# Finding a donor's radius by iteration

**Problem.** A donor electron in a semiconductor at 300 K (mass $0.0672\,m_0$, dielectric constant 12.8) feels a Coulomb attraction screened by free carriers of density $n$, which multiply it by $e^{-qr}$. With the trial function $e^{-r/a}$, the model energy is

$$E(a)=R\left[\left(\frac{a_B}{a}\right)^2-\frac{8a_B}{a(2+qa)^2}\right],$$

where $R=5.58$ meV and $a_B=100.8$ Å are the unscreened binding energy and radius. Setting $dE/da=0$ and solving for the $a$ in the kinetic term gives a rule for the next radius:

$$N(a)=\frac{a_B(2+qa)^3}{4(2+3qa)}.$$

The screening constants are $q=0.00711$ Å⁻¹ (blue) and $0.0129$ Å⁻¹ (orange). Decide for each density whether the donor binds its electron.

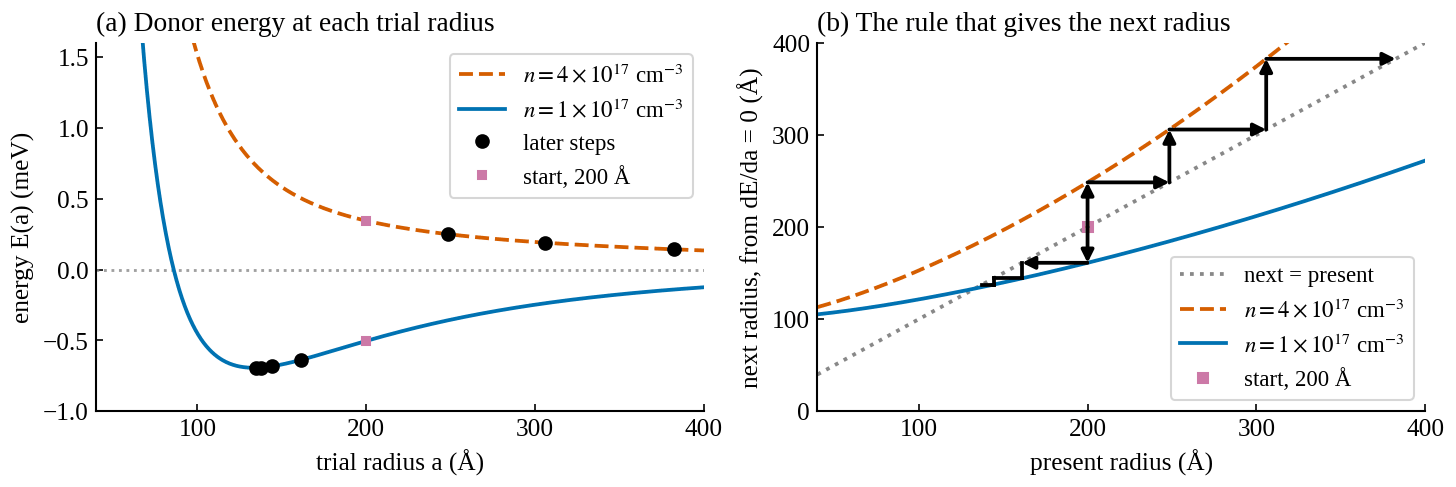

**1. One height in (b) gives a slope in (a).** Written in terms of $N$, the derivative is

$$\frac{dE}{da}=2R\left(\frac{a_B}{a}\right)^2\left(\frac1N-\frac1a\right).$$

Where a curve in (b) lies below the dotted diagonal, the energy rises with radius; where it lies above, the energy falls.

Test this at the start, $a=200$ Å. The blue curve in (b) reads $N\approx160$ Å, so

$$\frac{dE}{da}\approx2.83\times\left(\frac1{160}-\frac1{200}\right)\approx0.0035\ \text{meV/Å}.$$

In (a), the blue curve climbs from about −0.64 meV at the first black point to −0.50 meV at the pink square, 40 Å further out. That is also 0.0035 meV/Å.

**2. The crossing gives the radius, and its slope gives the speed.** Follow the blue staircase down to the diagonal and read the radius $a^*$ where the curves cross. The same radius in (a) lies under the bottom of the blue well. The energy there is negative, so this donor is bound.

How quickly does the iteration get there? Between present radii of 100 and 200 Å, the blue curve in (b) rises from about 120 to 160 Å, a slope of 0.4. Each step therefore leaves roughly 0.4 of the distance to $a^*$, and four steps leave $0.4^4\approx0.03$ of it. This is why the black points in (a) bunch together. The energy settles sooner still, because the well is flat at its bottom.

**3. Without a crossing, the steps grow.** The orange staircase starts from the same square, but its curve stays above the diagonal. Every step goes outward and lowers the energy, as the orange curve in (a) confirms. Yet the black points on it approach zero from above: the electron lowers its energy by spreading out, without ever becoming bound.

Could the orange curve meet the diagonal beyond the frame? Put $N=a$ and $x=qa$:

$$qa_B=\frac{4x(2+3x)}{(2+x)^3}.$$

The right-hand side starts at zero, peaks at 1.06 near $x=3.1$, and falls back towards zero. For orange, $qa_B=1.30$, so there is no crossing at any radius.

This settles the matter for the trial function only. A variational energy is an upper bound, and a better wavefunction might still bind. The exact screened problem, however, loses its last bound state at $qa_B=1.19$. Orange is beyond that too, so the donor in this model is truly unbound.

**4. The same equation gives blue a second crossing.** For blue, $qa_B=0.717$, which is below the peak. The equation then has two solutions, one on each side of it. The smaller is $a^*$. The larger is $x\approx10.6$, or

$$a\approx\frac{10.6}{0.00711}\approx1490\ \text{Å},$$

far to the right of the frame. The upward bend of the blue curve in (b) is what eventually brings it back to the diagonal.

There it passes from below to above, so by part 1 the energy changes from rising to falling: this stationary point is a maximum. It exists because at large $a$ the kinetic term falls as $1/a^2$ but the screened attraction as $1/a^3$. The energy must therefore climb out of the well, pass slightly above zero, and then sink back towards it.

**Result.** The donor is bound at the lower density and unbound at the higher one. An iteration started beyond 1490 Å would run away even for the bound donor, so a growing staircase cannot prove that a donor is unbound. For orange, the proof is that $qa_B=1.30$ exceeds the exact limit of 1.19.

A run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
